# The zeroth-order doubles block in SOPPA, examined for a model of Be 2s–2p

## The folded equations

I use hartree atomic units and real orbitals, split $H=H_0+W$ with $H_0$ the Fock operator of a closed-shell determinant $|0\rangle$, and count orders in $W$. The manifold $h_2$ holds the singlet single excitations $q^\dagger$ and their adjoints, $h_4$ the double excitations $Q^\dagger$ and theirs. The states $q^\dagger|0\rangle$ and $Q^\dagger|0\rangle$ are orthonormal. With expectation values in the normalised Møller–Plesset reference, and with $A$, $B$, $D$ symmetrised, the blocks are

$$A=\langle[q,[H,q^\dagger]]\rangle,\quad B=\langle[q,[H,q]]\rangle,\quad \Sigma=\langle[q,q^\dagger]\rangle,$$

$$C=\langle[Q,[H,q^\dagger]]\rangle,\quad D=\langle[Q,[H,Q^\dagger]]\rangle.$$

The second-order polarisation propagator approximation (SOPPA) keeps $A^{(0,1,2)}$, $B^{(1,2)}$, $\Sigma^{(0,2)}$, $C^{(1)}$, $D^{(0)}$ and a unit metric for the doubles, and sets the remaining blocks to zero. From here on $A$, $B$, $\Sigma$ and $C$ mean these truncated matrices. With singles amplitudes $X,Y$ and doubles amplitudes $x,y$, the eigenproblem $\mathcal E\mathbf v=\omega\mathcal S\mathbf v$ has

$$\mathcal E=\begin{pmatrix}A&B&C^T&0\\B&A&0&C^T\\C&0&D&0\\0&C&0&D\end{pmatrix},\quad \mathcal S=\mathrm{diag}(\Sigma,-\Sigma,1,-1),\quad \mathbf v=\begin{pmatrix}X\\Y\\x\\y\end{pmatrix}.$$

I take $\mathcal E$ positive definite and follow a nondegenerate root $\omega>0$. Its norm $N=\mathbf v^T\mathcal S\mathbf v=\mathbf v^T\mathcal E\mathbf v/\omega$ is then positive, and a small change of $\mathcal E$ moves the root by

$$\delta\omega=\mathbf v^T\delta\mathcal E\,\mathbf v/N. \tag{1}$$

With $G(\omega)=(D-\omega)^{-1}$, the last two rows give $x=-G(\omega)CX$ and $y=-G(-\omega)CY$. Substitution replaces $A$ by $\tilde A(\omega)$ in the first row and by $\tilde A(-\omega)$ in the second, where

$$\tilde A(\omega)=A-C^TG(\omega)\,C. \tag{2}$$

Below the lowest eigenvalue $d_{\min}$ of $D$, both $G(\pm\omega)$ are positive definite, so the folded term is negative semidefinite. To carry this sign over to the root I replace $C$ by $tC$, with $t=0$ the higher random-phase approximation (HRPA) and $t=1$ SOPPA. The matrix $\mathcal E(t)$ is a weighted mean of $\mathcal E$ and its block-diagonal part, so it stays positive definite, and (1) gives

$$\frac{d\omega}{dt}=-\frac{2t}{N}\left[X^TC^TG(\omega)CX+Y^TC^TG(-\omega)CY\right]\le0. \tag{3}$$

An HRPA root below $d_{\min}$ therefore lies at or above the SOPPA root that it turns into.

## Where the assumption enters

The assumption I examine is $D=D^{(0)}$: each double excitation costs the sum of two orbital-energy gaps. It enters through $G$ in (2). Since $C$ is of first order, a first-order change of $G$ changes $\tilde A$ in third order, provided $D^{(0)}-\omega$ is of zeroth order. This is why $D^{(0)}$ suffices for single excitations through second order.

The argument leading to (3) does not use the form of $D$. The direction of the HRPA shift thus survives any change of $D$ that keeps $\mathcal E$ positive definite and $d_{\min}$ above the HRPA root. The size of the shift does depend on $D$.

## The first correction

I hold $A$, $B$, $\Sigma$ and $C$ fixed and restore

$$D^{(1)}_{\mu\nu}=\langle0|Q_\mu WQ_\nu^\dagger|0\rangle-\delta_{\mu\nu}\langle0|W|0\rangle.$$

The first-order part of the reference adds nothing here, because it is doubly excited while $[Q,[H_0,Q^\dagger]]$ conserves the excitation level. With $G_0=(D^{(0)}-\omega)^{-1}$,

$$\tilde A(\omega)=A-C^TG_0C+C^TG_0D^{(1)}G_0C-\dots, \tag{4}$$

a geometric series that converges when the spectral radius of $G_0D^{(1)}$ is below one. From (1), the first correction to the root is

$$\delta\omega=\frac{x^TD^{(1)}x+y^TD^{(1)}y}{X^T\Sigma X-Y^T\Sigma Y+x^Tx-y^Ty}, \tag{5}$$

evaluated with the SOPPA amplitudes. If $D^{(1)}$ is negative definite, the root falls and, for an HRPA root below $d_{\min}$, the gap to HRPA widens.

## A model of the Be valence shell

I take two electrons and absorb the $1s$ core into one-electron energies $h_l$. With $2s$ and $2p$ alone, the double excitations $p^2$ have even parity and cannot couple to the odd $2s2p\;{}^1P$ state, so I add one $d$ shell. All three shells share the radial function $re^{-\zeta r}$. I assume $\zeta$ = 1.0 bohr⁻¹ and Fock gaps above $2s$ of $\Delta_p$ = 0.4 hartree and $\Delta_d$ = 1.0 hartree. Every number below belongs to this model.

Let $u$ be the cosine of the angle between the electrons. The multipole expansion of $1/r_{12}$, integrated over the radii with $\tau=r_</r_>$, gives

$$V(u)=\sum_kR_kP_k(u),\qquad R_k=280\,\zeta\int_0^1\frac{\tau^{4+k}}{(1+\tau)^9}\,d\tau,$$

with $P_k$ the Legendre polynomials. The exchange integrals with $2s$ are $K_p=R_1/3$ and $K_d=R_2/5$, and $\Delta_l=h_l-h_s+R_0-K_l$.

The ${}^1S$ states $|l^2\rangle$ have angular parts $\sqrt{2l+1}\,P_l(u)$. The odd ${}^1P$ states with $M=0$ are $|sp\rangle\propto\cos\theta_1+\cos\theta_2$ and $|pd\rangle=(3u-1)|sp\rangle/\sqrt2$, so every block is a single number. Averaging over overall rotations leaves the weight $1+u$ for ${}^1P$. Writing $\overline f=\frac12\int_{-1}^1f\,du$, I find

$$\overline{(1+u)V}=R_0+K_p,\qquad C=\tfrac1{\sqrt2}\,\overline{(1+u)(3u-1)V}=\sqrt2\,(K_p+K_d),$$

$$\tfrac12\,\overline{(1+u)(3u-1)^2V}=R_0+\tfrac1{15}R_1+\tfrac15R_2+\tfrac9{35}R_3.$$

Adding the one-electron energies to the diagonal elements and subtracting $\langle0|H|0\rangle=2h_s+R_0$ gives $A^{(1)}=2K_p-R_0$ and

$$D^{(0)}=\Delta_p+\Delta_d,\qquad D^{(1)}=-2R_0+\tfrac25(R_1+R_2)+\tfrac9{35}R_3. \tag{6}$$

Since $R_k$ decreases with $k$, $D^{(1)}<-\tfrac{33}{35}R_0$, and the correction (5) is negative.

The first-order reference is $|s^2\rangle+\kappa_p|p^2\rangle+\kappa_d|d^2\rangle$, with $\kappa_l=-\sqrt{2l+1}\,K_l/(2\Delta_l)$ and pair energies $e_l=-2\Delta_l\kappa_l^2$. One $s$ shell admits no ${}^1S$ single excitations, and second-order doubles amplitudes drop out of $A$, $B$ and $\Sigma$ at this order. For the $s\to p_z$ operator, $q^\dagger|s^2\rangle=|sp\rangle$, $q|p^2\rangle=|sp\rangle/\sqrt3$ and $q^\dagger|sp\rangle=|p_z^2\rangle$. Expanding the commutators through second order gives

$$\Sigma=1-\tfrac43\kappa_p^2-\kappa_d^2,\qquad A=\Delta_p\Sigma+A^{(1)}-\tfrac43e_p-e_d,$$

$$B=-K_p+\tfrac2{\sqrt3}(K_p-K_d)\kappa_p-\sqrt5\left(\tfrac2{15}R_1+\tfrac3{35}R_3\right)\kappa_d.$$

The excitation energy is the lowest positive root of

$$[\tilde A(\omega)-\omega\Sigma]\,[\tilde A(-\omega)+\omega\Sigma]=B^2, \tag{7}$$

with $Y/X=-[\tilde A(\omega)-\omega\Sigma]/B$. For $C=0$ it reduces to $\omega_{\rm HRPA}=\sqrt{A^2-B^2}/\Sigma$.

## Size of the correction

The metric is $\Sigma$ = 0.958. In hartree, $A$ = 0.216, $B$ = −0.0855, $C$ = 0.163, $D^{(0)}$ = 1.40 and $D^{(1)}$ = −0.525.

For comparison I also diagonalise $H$ in the model space. The ${}^1S$ block has elements $2h_l\delta_{ll'}+\sqrt{(2l+1)(2l'+1)}\;\overline{P_lP_{l'}V}$. Measured from $\langle0|H|0\rangle$, the ${}^1P$ block has diagonal elements $\Delta_p+A^{(1)}$ and $D^{(0)}+D^{(1)}$, coupled by $C$.

| Treatment | Excitation energy (eV) |
|---|---|
| HRPA | 5.63 |
| SOPPA | 4.95 |
| SOPPA plus the correction (5) | 4.67 |
| Root of (7) with $D=D^{(0)}+D^{(1)}$ | 4.47 |
| Full diagonalisation | 5.83 |

The doubles weight $(x^2+y^2)/N$ in the SOPPA root is 0.0200, and multiplying it by $D^{(1)}$ gives $\delta\omega$ = -0.29 eV. That is 42% of the HRPA–SOPPA gap of 0.68 eV. The expansion parameter in (4) is $D^{(1)}/(D^{(0)}-\omega)$ = −0.43 at the SOPPA root, so the series converges there. Keeping $D^{(1)}$ to all orders lowers the root by 0.48 eV, of which (5) supplies 59%.

Restoring $D^{(1)}$ moves $d_{\min}$ from 38.1 eV to 23.8 eV. Both values lie above the HRPA root, and $\mathcal E$ is positive definite in both cases. The upward shift of HRPA therefore keeps its sign and grows to 1.16 eV.

The correction (5) is one third-order contribution among several, since I left out $A^{(3)}$, $\Sigma^{(3)}$ and $C^{(2)}$. In this model SOPPA already lies 0.87 eV below the fully diagonalised value, so restoring $D^{(1)}$ by itself increases the error. HRPA lies below that value too: the inequality (3) orders HRPA and SOPPA, and it does not make HRPA an upper bound on the model's excitation energy.

Restoring $D^{(1)}$ amounts to lowering $D$ in (7) from 1.40 to 0.875 hartree, and the figure follows the root as a function of $D$ with $A$, $B$, $\Sigma$ and $C$ held fixed. The correction (5) follows the tangent at the SOPPA point and reaches 4.67 eV, while the root itself bends down to 4.47 eV. Over the whole range shown the root stays below both the HRPA and the fully diagonalised value, and it moves away from them as $D$ falls.

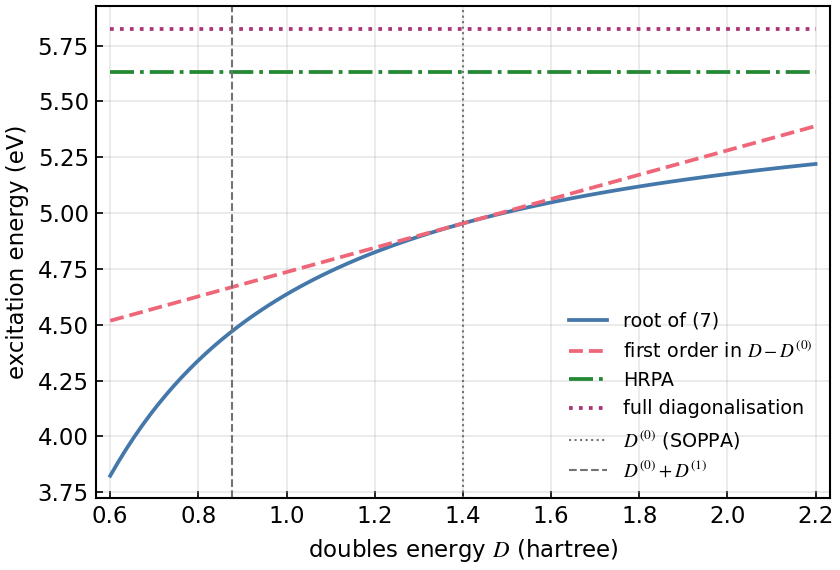

